\section*{Voltage-acceleration models: order of projected lifetimes and response to changed conditions}

\subsection*{Result}

Let $t(V)$ be the life at constant gate voltage $V>0$, that is, the time at which a fixed failure criterion is met. Temperature, device area and criterion are the same at the stress voltage $V_s$ and at the use voltage $V_u<V_s$. Put $r=V_s/V_u>1$, and let $t_s=t(V_s)$ and $g=-\mathrm{d}\ln t/\mathrm{d}V>0$ at $V_s$ be shared by three models. Their local slopes are
\begin{equation}
-\frac{\mathrm{d}\ln t}{\mathrm{d}V}=g\left(\frac{V_s}{V}\right)^{p},\qquad p=0,1,2,
\label{slope}
\end{equation}
for the exponential-$V$ law ($p=0$), the power law ($p=1$) and the exponential-$1/V$ law ($p=2$). The log life gains $G_p=\ln[t(V_u)/t_s]$ obey
\begin{equation}
\underbrace{gV_s\left(1-\frac1r\right)}_{G_0}<\underbrace{gV_s\ln r}_{G_1}<\underbrace{gV_s(r-1)}_{G_2}.
\label{order}
\end{equation}
The outer models differ by the spread
\begin{equation}
S=G_2-G_0=\frac{g\,(V_s-V_u)^2}{V_u}.
\label{spread}
\end{equation}
The outer gains also bound the gain of every law that shares $t_s$ and has a local slope between $g$ and $g(V_s/V)^2$ throughout $V_u\le V\le V_s$. A law outside this class can have a gain outside these bounds.

\subsection*{Question}

A model nMOS transistor with an HfO$_2$ gate stack is stressed at $V_s=1.8$ V and used at $V_u=0.8$ V. Its slope at stress is assumed to be $g=10$ V$^{-1}$. How do the gains and the spread respond if one condition is changed at a time?

\begin{itemize}
\item[(a)] The use voltage is lowered to 0.7 V.
\item[(b)] The same stack is stressed at $V_s'=1.6$ V, and all three models are fitted anew to the life and slope there.
\item[(c)] The slope at stress is raised to an assumed 12 V$^{-1}$.
\item[(d)] The life $t_s$ is doubled at unchanged slope.
\end{itemize}

\subsection*{Prediction by reasoning}

\textbf{(a) All gains rise, and the spread rises.} Lowering $V_u$ by $\delta$ to $V_u'$ extends each projection by an interval of width $\delta$. By (\ref{slope}) the slope in this interval is nowhere below its value at $V_u$ and nowhere above its value at $V_u'$. Hence
\begin{equation}
g\left(\frac{V_s}{V_u}\right)^p\delta\;\le\;\Delta G_p\;\le\;g\left(\frac{V_s}{V_u'}\right)^p\delta .
\label{bracket}
\end{equation}
For $p=0$ both bounds equal 1. For $p=1$ the rise lies between 2.25 and 2.57, and for $p=2$ between 5.06 and 6.61. The upper model gains more than the lower one, so the spread widens.

\textbf{(b) The spread falls.} Two effects compete: the projection becomes shorter, but the slope at the new stress voltage may be steeper. Suppose that the stack obeys the law with $p=q$, where $q$ is 0, 1 or 2. The new slope is then $g'=g(V_s/V_s')^q$, and (\ref{spread}) gives
\begin{equation}
\frac{S'}{S}=\left(\frac{V_s}{V_s'}\right)^q\left(\frac{V_s'-V_u}{V_s-V_u}\right)^2 .
\label{stress}
\end{equation}
Since $V_s/V_s'>1$, the ratio is largest for $q=2$, where it equals
\begin{equation}
\left(\frac{1-V_u/V_s'}{1-V_u/V_s}\right)^2<1 .
\label{worst}
\end{equation}
The shorter projection therefore wins under each of the three laws.

\textbf{(c) All gains and the spread rise by the same factor.} Each expression in (\ref{order}) and (\ref{spread}) is proportional to $g$. The factor is the ratio of the slopes, 1.20.

\textbf{(d) The gains and the spread stay the same.} Neither contains $t_s$. Each projected life doubles, so each $\ln t(V_u)$ rises by $\ln 2=0.693$.

\subsection*{Prediction by calculation}

Equations (\ref{order}) and (\ref{spread}) give the following values for the model stack.

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $G_0$ & $G_1$ & $G_2$ & $S$\\
\hline
Initial & 10 & 14.6 & 22.5 & 12.5\\
(a) lower $V_u$ & 11 & 17.0 & 28.3 & 17.3\\
(c) larger $g$ & 12 & 17.5 & 27 & 15\\
(d) doubled $t_s$ & 10 & 14.6 & 22.5 & 12.5\\
\hline
\end{tabular}
\end{center}

In case (a) the gains rise by 1, 2.40 and 5.79, in agreement with (\ref{bracket}). The spread grows by the factor 1.38, which exceeds the factor in case (c).

The three gains fan out as the use voltage is lowered, with $G_2$ rising most steeply and $G_0$ along a straight line. They are plotted against $V_u$ for fixed $V_s=1.8$ V and $g=10$ V$^{-1}$, and the vertical lines mark the initial use voltage and that of case (a). The spread $S$ is the vertical distance between the outer curves.

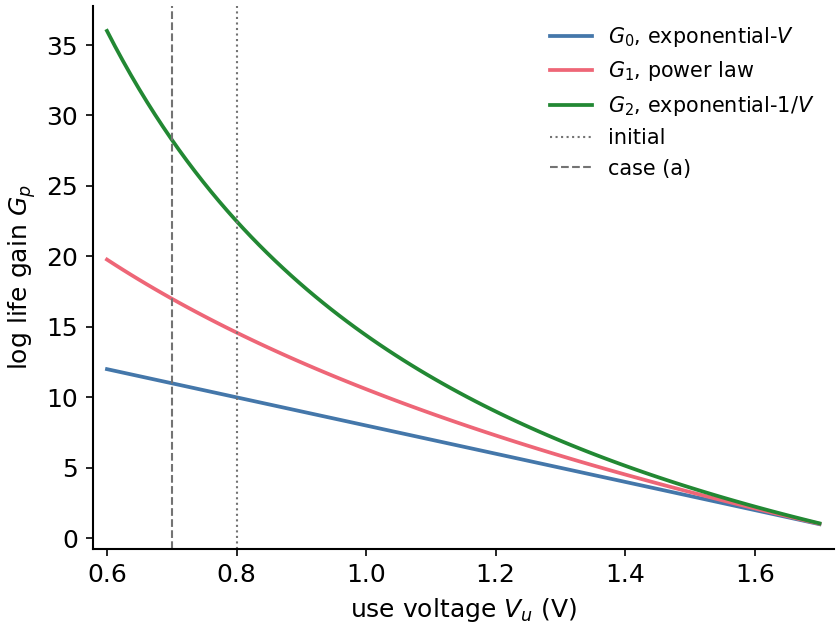

For case (b) the result depends on the law that the stack obeys between the two stress voltages:

\begin{center}
\begin{tabular}{lccc}
\hline
Law obeyed & $g'$ (V$^{-1}$) & $S'$ & $S'/S$\\
\hline
exponential-$V$, $q=0$ & 10 & 8 & 0.640\\
power law, $q=1$ & 11.2 & 9 & 0.720\\
exponential-$1/V$, $q=2$ & 12.7 & 10.1 & 0.810\\
\hline
\end{tabular}
\end{center}

A spread $S$ means that the outer projected lives differ by the factor $e^S$, or by $S/\ln 10$ decades. Initially this is 5.43 decades. Lowering the use voltage raises it to 7.51 decades; lowering the stress voltage reduces it to 4.40 decades or less under the three laws.

\subsection*{Proof}

With the shared life and slope inserted, the three laws read
\begin{align}
p=0:\quad \ln t&=\ln t_s+g(V_s-V),\\
p=1:\quad \ln t&=\ln t_s+gV_s\ln\frac{V_s}{V},\\
p=2:\quad \ln t&=\ln t_s+gV_s^2\left(\frac1V-\frac1{V_s}\right).
\end{align}
Differentiation gives (\ref{slope}), and each law returns $t_s$ at $V=V_s$. Integration of the slope from use to stress gives
\begin{equation}
G_p=\int_{V_u}^{V_s}g\left(\frac{V_s}{V}\right)^p\mathrm{d}V .
\label{integral}
\end{equation}
For $V<V_s$ the base $V_s/V$ exceeds 1, so the integrand grows strictly with $p$. Hence $G_0<G_1<G_2$. Evaluation of the three integrals yields the expressions in (\ref{order}).

The spread follows by subtraction:
\begin{equation}
S=gV_s\left(r-2+\frac1r\right)=gV_s\frac{(r-1)^2}{r}=\frac{g(V_s-V_u)^2}{V_u}.
\end{equation}

For a general law with integrable local slope $s(V)$, the gain is $\int_{V_u}^{V_s}s(V)\,\mathrm{d}V$. If $g\le s(V)\le g(V_s/V)^2$ on the whole interval, integration of the inequality places the gain between $G_0$ and $G_2$.

A law outside this class can exceed the upper bound. Setting $p=3$ in (\ref{integral}) keeps the same life and slope at $V_s$ but gives
\begin{equation}
G_3=\frac{gV_s}{2}(r^2-1)=\frac{r+1}{2}\,G_2>G_2 .
\end{equation}
For the initial conditions $G_3=36.6$, compared with $G_2=22.5$. Agreement in life and slope at one stress voltage therefore does not by itself bound the projected life; the bound rests on the condition for the slope between use and stress.